Enskog self-diffusion coefficient of hard spheres

Student: I want the self-diffusion coefficient D of a dense fluid of hard spheres. Which premises do you need?

Lecturer: Five.
(a) The fluid is classical and in equilibrium at temperature T, with n identical smooth elastic spheres per unit volume, each of diameter s and mass m.
(b) The system is so large that the one tagged sphere does not change n.
(c) Spheres interact by collisions of two at a time, and nothing acts on them between collisions.
(d) Partners about to hit the tagged sphere have the equilibrium density at contact, n g(s), and Maxwellian velocities independent of the tagged one, at all times. Here g(s) is the contact value of the radial distribution function.
(e) A tagged velocity distribution that starts as a slightly displaced Maxwellian keeps that form, and its displacement alone changes with time.

Student: You have put the answer into (e).

Lecturer: It fixes a shape and leaves the rate of decay open. The rate has to come from the collisions. Let ⟨...⟩ denote an average, and define the velocity autocorrelation function for one Cartesian component:

Z(t) = ⟨vₓ(0) vₓ(t)⟩, with Z(0) = kB T/m by equipartition.

Student: How does a displaced Maxwellian tell you anything about an equilibrium correlation?

Lecturer: Displace the tagged sphere's Maxwellian f(v) by a small velocity u₀ along x at t = 0. To first order in u₀ it becomes

f(v) [1 + m u₀ vₓ/(kB T)].

All other coordinates keep their equilibrium distribution. The mean velocity at time t is therefore an equilibrium average with the bracket as a weight. Since ⟨vₓ(t)⟩ vanishes in equilibrium, what remains is

u(t) = (m u₀/(kB T)) Z(t), that is, Z(t) = (kB T/m) u(t)/u₀.

So Z(t) follows once we know how the mean drift u(t) decays.

Student: Then start with one collision.

Lecturer: Let v be the velocity of the tagged sphere, w that of its partner and c = v − w. Let e be the unit vector from the tagged centre to the partner's centre at contact. The spheres approach if c·e > 0. They are smooth, so the impulse lies along e. With equal masses, momentum conservation gives v' = v − J e and w' = w + J e. The kinetic energy changes by m(J² − J c·e), which must vanish, and the nonzero root is J = c·e. Hence

v' = v − (c·e) e.

Student: And how often does this happen? I would count partners with density n.

Lecturer: You need the density right next to the tagged sphere, and by premise (d) that is n g(s). For a direction e within solid angle dΩ, the partners that hit during dt have their centres in a volume s² dΩ (c·e) dt just outside contact. The rate into dΩ is therefore n g(s) s² (c·e) dΩ, averaged over velocities. With θ the angle between c and e, the integral over the approaching hemisphere is

∫ (c·e) dΩ = 2π|c| ∫ cos θ sin θ dθ = π|c|, θ from 0 to π/2.

The collision rate of one sphere is

Γ = π n s² g(s) ⟨|c|⟩.

Student: Is ⟨|c|⟩ the mean thermal speed?

Lecturer: It is the mean relative speed. In equilibrium v and w are independent Gaussians, with variance kB T/m per component. Their difference is Gaussian with variance q² = 2kB T/m per component. Then

⟨|c|⟩ = ∫ 4πc³ exp(−c²/(2q²)) dc/(2πq²)^(3/2) = 2q √(2/π) = 4 √(kB T/(πm)),

where c under the integral is a magnitude running from 0 to ∞. This gives

Γ = 4 n s² g(s) √(π kB T/m).

Student: Now I can finish it myself. A collision scrambles the velocity, so Z(t) decays as exp(−Γt).

Lecturer: Test that against the collision rule. The tagged velocity changes by −(c·e) e. Fix c and average over the collisions. The components of e perpendicular to c cancel by symmetry, and the component along c brings a factor cos θ. The sum of changes, weighted with the rate, contains

∫ (c·e)² e dΩ = 2π|c| c ∫ cos³θ sin θ dθ = (π/2)|c| c.

Divide by the total weight π|c|. The mean change per collision at given c is −c/2. At given v and w, the tagged sphere's mean velocity after the collision is therefore v − c/2 = (v + w)/2. Half of v survives on average, so the velocity is not scrambled completely.

Student: Then the rate is Γ/2. The partners have zero mean velocity, so the mean of c is u, and each collision takes away u/2.

Lecturer: The mean of c over all partners is u. The mean over partners that collide is larger, because the collision rate is proportional to |c|. A partner that moves against the drift has a larger relative speed and is met more often. The equation of motion for the drift keeps that weight:

du/dt = −(π/2) n s² g(s) ⟨|c| cₓ⟩ᵤ,

where the subscript u means that the tagged Maxwellian is displaced by u.

Student: How do you evaluate that average without losing the weight?

Lecturer: The displaced distribution of c is a Gaussian with mean u along x and the same variance q². To first order in u it equals the undisplaced one times 1 + u cₓ/q². The zeroth-order term is odd in cₓ and integrates to zero. By isotropy cₓ² may be replaced by |c|²/3, so

⟨|c| cₓ⟩ᵤ = (u/q²) ⟨|c| cₓ²⟩ = (u/(3q²)) ⟨|c|³⟩.

The third moment of the Gaussian is

⟨|c|³⟩ = ∫ 4πc⁵ exp(−c²/(2q²)) dc/(2πq²)^(3/2) = 8q³ √(2/π) = 4q² ⟨|c|⟩.

Therefore

⟨|c| cₓ⟩ᵤ = (4/3) u ⟨|c|⟩.

The factor 4/3 is what your argument left out. Inserting it,

du/dt = −(π/2)(4/3) n s² g(s) ⟨|c|⟩ u = −(2/3) Γ u.

Student: So half from the geometry, times four thirds from the weighting, gives two thirds.

Lecturer: Yes. The solution is u(t) = u₀ exp(−2Γt/3), and the relation between u and Z turns it into

Z(t) = (kB T/m) exp(−2Γt/3), t ≥ 0.

Student: I still distrust premise (e). Could you drop it and keep the exponential?

Lecturer: Not by this argument. Consider a tagged sphere with one fixed velocity v in the Maxwellian bath. Its mean deceleration is (π/2) n s² g(s) times the magnitude of ⟨|v − w|(v − w)⟩, averaged over w. If v is far below the thermal speed, the linear expansion applies again and the deceleration is proportional to v. If v is far above it, w drops out and the deceleration is proportional to v². One friction constant does not fit both. The decay rate of the average drift thus depends on the shape of the tagged distribution, and premise (e) supplies that shape.

Student: Does the initial slope need it too?

Lecturer: No. At t = 0 the tagged distribution is a displaced Maxwellian by construction. The partners are in equilibrium, where positions and velocities are independent, so premise (d) holds at that instant as well. The slope of Z just after t = 0 is −(2/3)Γ kB T/m without (e). Premises (d) and (e) carry this rate to later times.

Student: Now get from Z(t) to diffusion. I know D through the mean square displacement.

Lecturer: Use that definition: ⟨Δx²⟩ approaches 2Dt at long times. The displacement is the time integral of vₓ, and in equilibrium the correlation between two instants depends on their separation τ alone. Hence

⟨Δx²⟩ = ∫∫ Z(|t' − t''|) dt' dt'' = 2 ∫ (t − τ) Z(τ) dτ, τ from 0 to t.

Write λ = 2Γ/3. The integral is

⟨Δx²⟩ = (2kB T/m) [t/λ − (1 − exp(−λt))/λ²].

Divide by 2t and let t grow without bound. The second term in the bracket contributes nothing in this limit, and

D = kB T/(mλ) = 3kB T/(2mΓ).

Insert Γ and cancel one factor √(kB T/m):

D_E = (3/(8 n s² g(s))) √(kB T/(πm)).

This is the Enskog self-diffusion coefficient, under premises (a) to (e).

Student: You have traded D for g(s). For a number I need that as well.

Lecturer: The pressure supplies it, through the same collision count. The virial theorem adds to n kB T one third of the pair sum of separation times force, per unit volume. One collision contributes s times the impulse m(c·e). There are n/2 pairs per unit volume for each partner counted around a sphere, so the added pressure is

(1/3)(n/2) n g(s) s² · m s ⟨∫ (c·e)² dΩ⟩ = (1/3)(n/2) n g(s) m s³ (2π/3)⟨|c|²⟩.

With ⟨|c|²⟩ = 3q² = 6kB T/m, the hard-sphere pressure is

P_HS = n kB T [1 + (2π/3) n s³ g(s)] = n kB T [1 + 4η g(s)],

where η = πns³/6 is the packing fraction. As a further premise take the Carnahan–Starling equation of state for the fluid:

P_HS/(n kB T) = (1 + η + η² − η³)/(1 − η)³.

Subtracting 1 and dividing by 4η gives

g(s) = (1 − η/2)/(1 − η)³.

Student: Let us try compressed methane at 300 K and 100 MPa. But its molecules attract each other, and your spheres do not.

Lecturer: Then we treat a model of it. The molecular mass is 16.04 amu, and each molecule becomes a sphere of assumed diameter 0.37 nm. The attraction becomes a uniform background with energy −a n per sphere, where a = 4 meV nm³ is also assumed. A uniform background exerts no force on a sphere, so premise (c) survives. For N spheres in volume V its energy is −aN²/V. Minus the derivative with respect to V gives a pressure −a n², hence

P = P_HS − a n².

Student: That is an equation for the density. Could it have several solutions?

Lecturer: Let v₀ = πs³/6 be the volume of a sphere and α = a/(v₀ kB T). Multiplied by v₀/(kB T), the equation reads

P v₀/(kB T) = η(1 + η + η² − η³)/(1 − η)³ − αη².

The slope of the right side with respect to η is

(1 + 4η + 4η² − 4η³ + η⁴)/(1 − η)⁴ − 2αη.

For 0 ≤ η < 1 the numerator is at least 1 + 4η, and so is 1/(1 − η)⁴. The first term is then at least (1 + 4η)², which is at least 16η because (1 − 4η)² ≥ 0. The slope is positive whenever α < 8. Here α = 5.83, so there is one solution:

η = 0.296, n = 11.2 nm⁻³.

Student: Then the rest is substitution.

Lecturer: The steps for the model are:

contact value: g(s) = 2.44
collision rate: Γ = 1.04 × 10¹³ s⁻¹
decay time of Z(t): 3/(2Γ) = 0.144 ps
self-diffusion coefficient: D_E = 2.24 × 10⁻⁸ m² s⁻¹

Student: What would I have got with the bare density n at contact?

Lecturer: Setting g(s) = 1 at the same n gives 5.46 × 10⁻⁸ m² s⁻¹, larger by the factor g(s). And your first guess, a decay as exp(−Γt), would have given kB T/(mΓ), which is two thirds of D_E. In this model of compressed methane, the crowding at contact lowers D, while the surviving velocity and the weighting by relative speed together make it 3/2 times your first guess.

As the pressure rises, D_E falls below the bare-density result by a growing factor, g(s), while your first guess stays at two thirds of D_E throughout. The three coefficients are drawn on a logarithmic scale for the model at 300 K, with m = 16.04 amu, s = 0.37 nm and a = 4 meV nm³ held fixed, and the vertical line marks our 100 MPa.

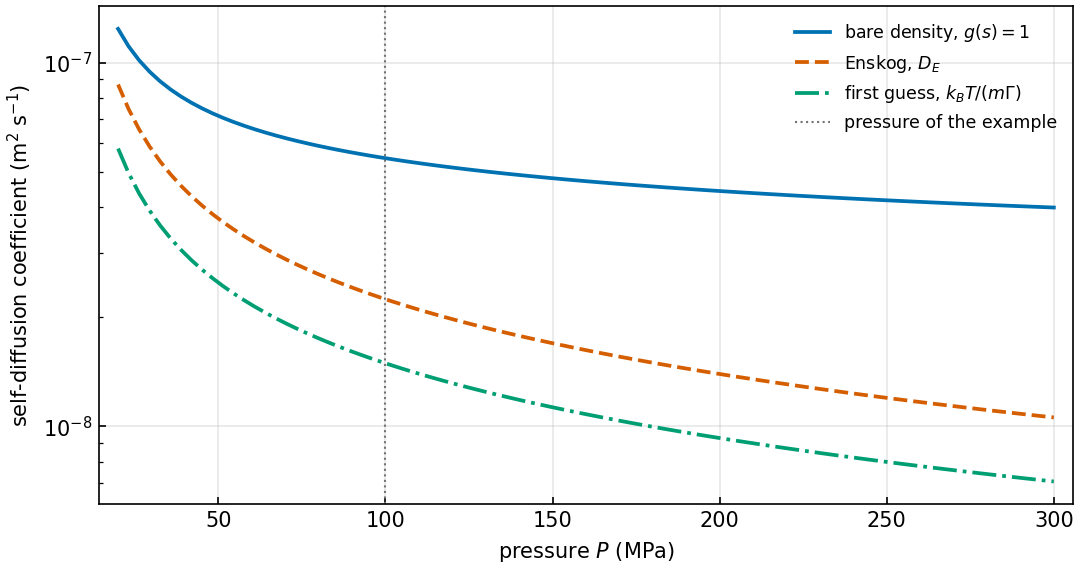

